Resistivity profile from the slope of spreading conductance

1. The measurement and its conventions

A p-type layer lies on n-type silicon, with the junction at depth xⱼ below the original surface. A flat bevel is cut through the layer at a small angle θ to that surface. Two probes are set on the bevel, a current I is driven from one to the other, and the voltage U between them is read. The spreading resistance is R = U/I, for the two contacts together, and the spreading conductance is 1/R. The probes are then stepped down the bevel and the reading is repeated.

Depth is measured perpendicular to the original surface and increases into the wafer. The letter z denotes the depth of any point in the layer, and x denotes the depth at which the probes stand. If the probes are a distance s from the bevel edge, measured down the bevel face, then

x = s sin θ.   (1)

The thickness of layer left beneath the probes is t = xⱼ − x. The lateral coordinates are u, parallel to the bevel edge, and v, at right angles to that edge and pointing down the bevel. The symbol ∇ is the gradient in these two coordinates. The data are the readings R(x), and the unknown is the resistivity ρ(x), or its reciprocal, the conductivity σ(x).

2. Premises

P1. The layer is an isotropic ohmic conductor carrying a steady current. Its conductivity σ(z) is a continuous function of depth alone and is positive above the junction. Cutting the bevel does not change σ in the material that remains.

P2. The layer is junction-isolated: no current crosses the plane z = xⱼ. No current crosses the free surface outside the contacts.

P3. Each contact is an equipotential disk of radius a with no interface resistance. The centres are a distance S > 2a apart, on a line parallel to the bevel edge, so that both contacts lie at the same depth x. Both a and S are the same at every step.

P4. The bevel is locally flat. For the reading at depth x, the sample is replaced by a laterally unbounded slab that fills x < z < xⱼ, in which the potential stays bounded far from the probes.

P5. The resistance is sheet-dominated. The layer is thin, t ≪ a, and the material beneath each disk is taken to be at the potential of that disk through its whole depth, out to the rim.

P6. The contacts are far apart: S ≫ a.

Sections 3 to 5 derive the result from these premises. Sections 7 and 8 calculate, for two solvable cases, what changes when P5 or P4 is relaxed.

3. From a graded layer to a sheet

Predict: the current runs sideways through strata of different resistivity. Which should be summed over depth, ρ or 1/ρ?

The strata lie side by side between the same two contacts, so they conduct in parallel, and the quantity to sum is 1/ρ. Define the sheet conductance of the remaining layer as

G(x) = ∫ σ(z) dz, from z = x to z = xⱼ.   (2)

Its unit is the siemens, and its reciprocal is the sheet resistance Rₛ in ohms per square.

To confirm that G is the quantity that governs the current, let φ(u, v, z) be the electric potential. By P1 the current density is −σ times the gradient of φ, and a steady current has no divergence. Since σ does not depend on u or v,

σ ∇²φ + ∂/∂z (σ ∂φ/∂z) = 0.   (3)

Predict: integrate equation (3) over the depth of the layer at a point outside the contacts. What becomes of the second term?

It integrates to the difference of σ ∂φ/∂z between the junction and the free surface. Apart from sign, these are the current densities through the two faces, and both vanish by P2. To handle the first term, introduce the potential averaged over depth with the conductivity as weight:

V(u, v) = (1/G) ∫ σ(z) φ(u, v, z) dz, from z = x to z = xⱼ.   (4)

By P4 the limits do not depend on u or v, so ∇ can be taken outside the integral, and the first term becomes G ∇²V. The same interchange, applied to the lateral current density −σ∇φ, gives the current per unit width J. Outside the contacts, therefore,

J = −G ∇V,   ∇²V = 0.   (5)

By P5, φ equals the contact potential at every depth along a rim, so its weighted average V equals the contact potential there too. The problem is now two-dimensional: Laplace's equation in a plane with two equipotential circles. The profile enters this problem through the single number G.

4. Two disks on a sheet

Predict: a current I spreads from a point in a sheet. How does the potential depend on the distance r from that point?

The current crosses a circle of circumference 2πr, so the radial current per unit width is I/(2πr). Equation (5) gives dV/dr = −I/(2πGr), and hence

V = −(I/2πG) ln r + constant.   (6)

Here and below, I/2πG means I/(2πG). Put a source of current I at (u, v) = (b, 0) and an equal sink at (−b, 0), with b still to be chosen. Let r₁ be the distance from the source and r₂ the distance from the sink. Laplace's equation is linear, so the two potentials add:

V = (I/2πG) ln(r₂/r₁).   (7)

Far away r₂/r₁ tends to 1, and V tends to zero, which satisfies P4.

Predict: the disks are centred at u = S/2 and u = −S/2. Will the choice b = S/2 make their rims equipotentials?

It will not. With the source at the centre of a disk, r₁ is constant around the rim while r₂ varies. To find the right b, describe the rim of the first disk by u = S/2 + a cos ψ and v = a sin ψ, where ψ is the angle around it. Then

r₁² = (S/2 − b)² + a² + 2a(S/2 − b) cos ψ,
r₂² = (S/2 + b)² + a² + 2a(S/2 + b) cos ψ.

Choose b = √(S²/4 − a²), so that a² = (S/2 − b)(S/2 + b). Substituting this for a² makes both expressions factorise:

r₁² = (S/2 − b)(S + 2a cos ψ),
r₂² = (S/2 + b)(S + 2a cos ψ).

The factor that contains ψ cancels in the ratio, leaving

r₂/r₁ = √[(S/2 + b)/(S/2 − b)] = (S/2 + b)/a.   (8)

The first rim is thus an equipotential. Reflection in the line u = 0 exchanges r₁ and r₂, so the second rim is an equipotential with the opposite value of V.

The source lies at a distance S/2 − b = a²/(S/2 + b) from the centre of its disk, which is less than a. It is therefore inside the disk, and the whole current I crosses the rim. Outside the disks, equation (7) is bounded, obeys Laplace's equation and is constant on each rim. By the uniqueness theorem for the Dirichlet problem it is the required potential.

Predict: what is the voltage between the contacts, and does the factor 2π survive?

Write Λ for the logarithm of the ratio in equation (8). The rims are at +IΛ/(2πG) and −IΛ/(2πG), so U is twice the first value and the 2 cancels. With the identity arcosh y = ln(y + √(y² − 1)),

R = Λ/(πG),   Λ = ln[(S/2 + b)/a] = arcosh(S/2a).   (9)

To apply P6, take the factor S/a out of the logarithm and expand what is left in powers of a/S:

Λ = ln(S/a) + ln[(1 + √(1 − 4a²/S²))/2] = ln(S/a) − (a/S)² + …   (10)

For S ≫ a, the reading is therefore R = (Rₛ/π) ln(S/a). It measures the sheet resistance of everything between the probes and the junction.

5. Differentiating with respect to depth

Predict: the probes move deeper by dx. What has been removed from the conducting sheet, and which of R and 1/R changes in proportion to it?

A stratum of thickness dx and conductivity σ(x) has been removed. By P1 the material below it is unchanged, so x appears in equation (2) in the lower limit and nowhere else. Since σ is continuous, the fundamental theorem of calculus gives

dG/dx = −σ(x) = −1/ρ(x).   (11)

By equation (9), 1/R = πG/Λ, so it is the conductance that is linear in G. By P3, Λ does not change from step to step and passes through the derivative: d(1/R)/dx = −π/(Λρ(x)). Solving for the conductivity,

1/ρ(x) = −(Λ/π) d(1/R)/dx.   (12)

With P6, Λ is replaced by ln(S/a), and the result is

1/ρ(x) = −(ln(S/a)/π) d(1/R)/dx.   (13)

Equation (12) holds under P1 to P5, and equation (13) under P1 to P6. By equation (10), using the logarithm in place of Λ raises the recovered conductivity by the fraction (a/S)²/ln(S/a), to leading order.

The sign follows from the removal of conducting material: 1/R falls with depth, its slope is negative, and the conductivity comes out positive. The slope has the unit siemens per metre, which is that of a conductivity, and the prefactor is a pure number.

Predict: the readings are recorded against the distance s travelled down the bevel face. Can that slope be put into equation (13) as it stands?

It must first be converted, because x is the perpendicular depth. Equation (1) gives dx = sin θ ds, so

1/ρ = −[ln(S/a)/(π sin θ)] d(1/R)/ds.   (14)

Leaving out sin θ would make the resistivity too large by the factor 1/sin θ.

6. Consequences

Predict: the layer has the same resistivity at every depth. Is R constant along the bevel?

For constant ρ, equation (2) gives G = (xⱼ − x)/ρ, so 1/R = π(xⱼ − x)/(Λρ). The conductance falls along a straight line that reaches zero at the junction, and R grows without bound there although ρ does not change. A rising R thus does not by itself imply a rising resistivity.

For a general profile, define the decay length of the sheet conductance, L = −G/(dG/dx) = G/σ. Equation (9) then reads R = Λρ/(πL). The reading is proportional to the local resistivity over a range of depths if L is constant over that range.

Predict: the contact radius used in the analysis is wrong by a small fraction. Is the shape of the profile distorted?

The radius enters equation (13) through a prefactor common to all depths. An error Δa changes every recovered conductivity by the same fraction, −Δa/(a ln(S/a)) to first order. The ratio of the resistivities at two depths is the inverse ratio of the two slopes and contains neither a nor S.

Predict: a constant resistance R₀ is in series with the probes, so that the reading is R + R₀. Does differentiation remove it?

It does not, because the reciprocal is taken before the derivative. The chain rule gives d[1/(R + R₀)]/dx = −(dR/dx)/(R + R₀)², whereas d(1/R)/dx = −(dR/dx)/R². Dividing one by the other,

σ(recovered)/σ(true) = [R/(R + R₀)]².   (15)

The conductivity comes out too low, and by the largest fraction where R is smallest, at the top of the layer.

Predict: readings are taken at depths x₁ and x₂ = x₁ + Δx, and the derivative is replaced by a difference quotient. What average of the profile does this return?

By equation (2), G(x₁) − G(x₂) is the integral of σ over the interval. The quotient therefore returns the arithmetic mean ⟨σ⟩ of the conductivity over that interval. With P6,

⟨σ⟩ = (ln(S/a)/π) [1/R(x₁) − 1/R(x₂)]/Δx.   (16)

For a smooth profile, expand σ in a Taylor series about the midpoint. The linear term averages to zero, and the mean square distance from the midpoint is Δx²/12. Hence ⟨σ⟩ = σ + σ″Δx²/24 + …, with σ and its second derivative σ″ taken at the midpoint.

7. How thin the layer has to be

Premise P5 leaves out the voltage needed to turn the current from the vertical direction, in which it leaves the contact, into the plane of the sheet.

Predict: when this voltage is included, does the contact act as a larger disk or a smaller one, and what length sets the change?

Take a layer of uniform resistivity with t ≪ a, so that the rim can be treated as straight over distances of order t. Let ξ be the distance outward from the rim and ζ = z − x the depth below the probe. The contact covers ξ < 0 at ζ = 0, and the junction is at ζ = t.

In a uniform conductor the electric field has neither divergence nor curl. These two conditions are the Cauchy–Riemann equations for E₁ − iE₂ as a function of ω = ξ + iζ, where E₁ is the outward component of the field and E₂ the downward one. Consider the function

E₁ − iE₂ = E₀/√(1 − exp(−πω/t)),   (17)

which is analytic inside the layer, with the root chosen so that the field tends to the constant E₀ far outside the contact.

On the free surface, ζ = 0 and ξ > 0, the quantity under the root is positive, so E₂ = 0. On the junction it equals 1 + exp(−πξ/t), which is also positive, so E₂ = 0 again. On the contact it is negative, so E₁ = 0 and the contact is an equipotential. Far beneath the contact the field tends to zero. Equation (17) thus meets all the boundary conditions.

The voltage drop from the rim to a point ξ ≫ t is the integral of E₁ along the free surface. Write it as E₀(ξ + δ). The substitution y = √(1 − exp(−πξ/t)), for which dξ = (t/π) 2y dy/(1 − y²), gives

δ = ∫ [1/√(1 − exp(−πξ/t)) − 1] dξ, from 0 to ∞,
  = (t/π) ∫ 2 dy/(1 + y), from 0 to 1,
  = (2 ln 2/π) t ≈ 0.441 t.   (18)

Under P5 the drop would be E₀ξ. The contact therefore acts as a smaller disk, of radius a − δ, and ln(S/a) grows by δ/a to first order.

Since G = t/ρ, equation (9) turns this into an added resistance ρδ/(πat) = 2ρ ln 2/(π²a). It does not depend on t, so it is a constant series resistance, and equation (15) applies with R₀/R = δ/(a ln(S/a)). To first order in t/a, for the uniform layer,

σ(recovered)/σ(true) = 1 − 2δ/(a ln(S/a)).   (19)

The departure from 1 vanishes in proportion to t/a, the small parameter of P5.

8. How shallow the bevel has to be

Premise P4 leaves out the fact that the sheet conducts better on the uphill side of the probes than on the downhill side.

Predict: does this lateral gradient change R in first order?

It does not. Reflection in the line through the two contacts reverses the gradient and leaves the contacts in place, so R is an even function of the gradient.

To find the leading change, keep the sheet law J = −G∇V and take an unbounded sheet whose conductance falls exponentially with depth, so that L is constant. A displacement v down the bevel changes the depth by v sin θ. The local sheet conductance is then G exp(−2κv), where G is its value at the probes and κ = sin θ/(2L).

Current conservation requires ∇·[exp(−2κv) ∇V] = 0. Put V = exp(κv) W. The terms in ∂W/∂v cancel, leaving

∇²W = κ²W.   (20)

The radially symmetric solution that decays at large r is the modified Bessel function K₀(κr). For a small argument y its series is

K₀(y) = −ln(y/2) − γ + (y²/4)[1 − γ + ln(2/y)] + …,

where γ is Euler's constant. Near a source K₀(κr) behaves as −ln r plus a constant, so comparison with equation (6) fixes its coefficient as I/2πG. For a source and a sink on the line v = 0,

V = (I/2πG) exp(κv) [K₀(κr₁) − K₀(κr₂)].

For small contacts, a ≪ S and κa ≪ 1, the first rim has r₁ ≈ a, r₂ ≈ S and exp(κv) ≈ 1. The second rim has the opposite potential, so

R = [K₀(κa) − K₀(κS)]/(πG).   (21)

For κS ≪ 1 the series gives

K₀(κa) − K₀(κS) = ln(S/a) − (κS/2)² [1 − γ + ln(2/(κS))] + …   (22)

The flat-slab result is recovered as κS tends to zero. For this sheet, P4 thus amounts to S sin θ ≪ 2L: the depth must change by much less than 2L over a lateral distance equal to the probe separation.

Because κ is the same at every depth, the bracket in equation (21) is a constant. Applying equation (13) to these readings gives

σ(recovered)/σ(true) = ln(S/a)/[K₀(κa) − K₀(κS)].   (23)

9. Numerical illustration: a boron extension in an n-type well

Take a model of a boron source-drain extension in an n-type silicon well. Its parameters are assumed, and the results belong to the model. The boron density is assumed to be N₀ exp(−z²/w²), with N₀ = 10²⁰ cm⁻³ and w = 20 nm. The well has an assumed uniform donor density N₁ = 10¹⁸ cm⁻³. The hole density is taken to equal the net acceptor density down to the junction, and the hole mobility has the assumed constant value μ = 50 cm²/(V s). With q the elementary charge,

σ(z) = qμ [N₀ exp(−z²/w²) − N₁].   (24)

The junction lies where the bracket vanishes, at xⱼ = w √(ln(N₀/N₁)) = 42.9 nm. Integrating as in equation (2), with erf the error function,

G(x) = qμ {N₀w (√π/2) [erf(xⱼ/w) − erf(x/w)] − N₁(xⱼ − x)}.   (25)

The sheet resistance of the whole layer is 1/G(0) = 724 Ω per square.

The contacts have an assumed radius a = 0.5 μm and are set S = 10 μm apart. This gives Λ = 2.9932 and ln(S/a) = 2.9957. The bevel has sin θ = 0.0005, and the probes advance by 8 μm per step, so that Δx = 4.0 nm. Equations (9) and (25) generate the following readings.

s (μm) | x (nm) | R (Ω) | 1/R (mS)
8 | 4 | 891.2 | 1.122
16 | 8 | 1221 | 0.8189
24 | 12 | 1783 | 0.5608
32 | 16 | 2792 | 0.3581
40 | 20 | 4727 | 0.2116
48 | 24 | 8759 | 0.1142

Predict: using the second and third readings and equation (16), what resistivity do you find at the depth midway between them?

The conductance falls by 0.2581 mS over 4.0 nm, a slope of magnitude 0.06453 mS/nm. Multiplying by ln(S/a)/π = 0.9536 gives ⟨σ⟩ = 615 S/cm. The recovered resistivity at x = 10 nm is its reciprocal, 1.63 mΩ cm. With the assumed mobility, this corresponds to a hole density ⟨σ⟩/(qμ) = 7.68 × 10¹⁹ cm⁻³.

The same step for each interval gives the profile, shown beside the midpoint values from equation (24).

Midpoint (nm) | Recovered ρ (mΩ cm) | Model ρ (mΩ cm) | Difference (%)
6 | 1.384 | 1.381 | 0.19
10 | 1.625 | 1.624 | 0.09
14 | 2.070 | 2.071 | -0.08
18 | 2.862 | 2.871 | -0.29
22 | 4.307 | 4.331 | -0.57

Each recovered value is within 1 percent of the model value. The differences have two sources: the use of ln(S/a) for Λ, which raises each conductivity by 0.084 percent, and the averaging over a step, whose leading term is σ″Δx²/24.

The readings were generated under P4 and P5, so this agreement does not test those two premises. Sections 7 and 8 give their effect for two comparison layers. A uniform layer as thick as the one left at the first reading, t = 38.9 nm, has δ = 17.2 nm, and by equation (19) its conductivity would be recovered 2.3 percent too low. An exponential sheet with the decay length found at the last reading, L = 5.98 nm, has κS = 0.42, and by equation (23) its conductivity would be recovered 3.0 percent too high.

Predict: from the first reading to the last, R rises by a factor of 9.83. Does the resistivity rise by the same factor?

It rises by the smaller factor 4.19. Over the same range the decay length L shrinks from 14.0 nm to 5.98 nm, and by R = Λρ/(πL) this supplies the remaining factor of 2.35. Taking the slope of 1/R in equation (13) separates the local resistivity from this loss of conducting material beneath the probes.

The plot below shows, on a logarithmic scale, the model resistivity from equation (24), the five values recovered with equation (16) at Δx = 4.0 nm, and the reading R(x) multiplied by a constant so that it meets ρ at the first reading. The recovered values follow the model curve. The scaled reading climbs more steeply, and at the last reading, x = 24 nm, it lies above ρ by the factor 2.35 by which L has shrunk.

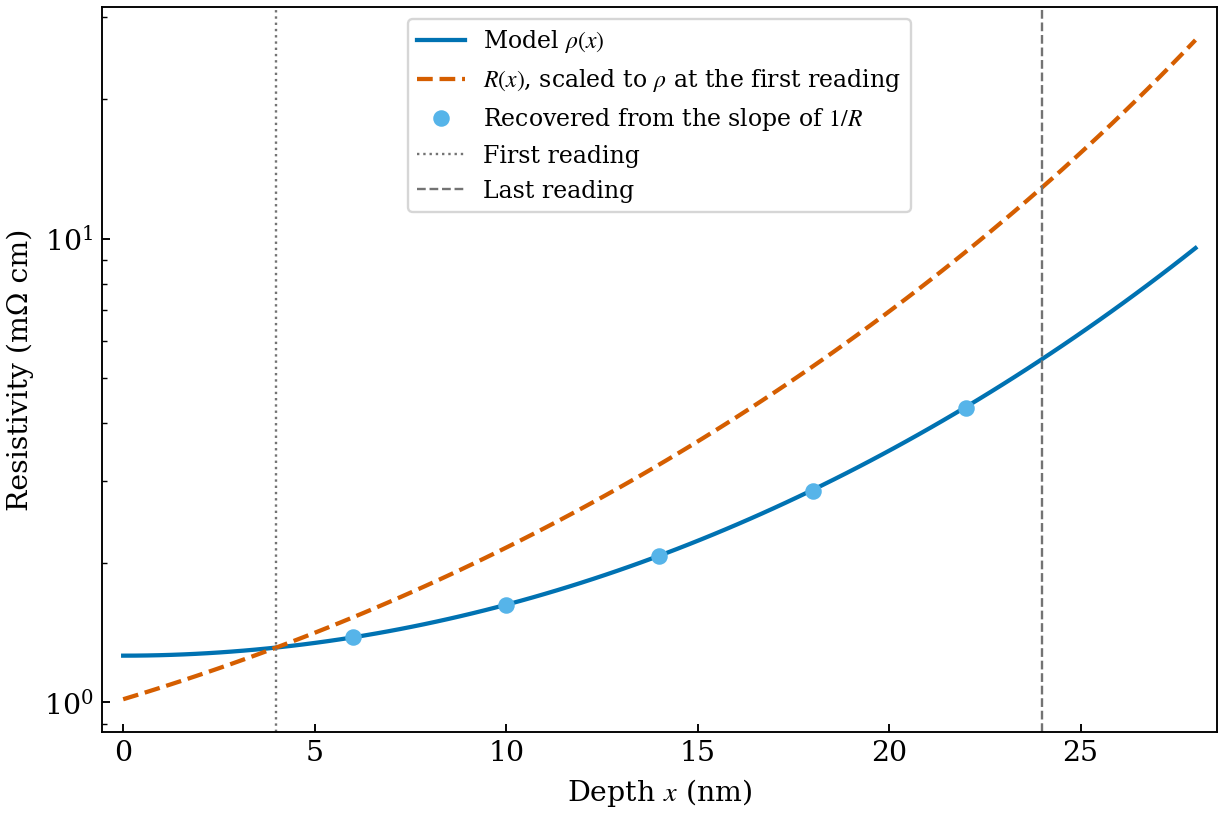

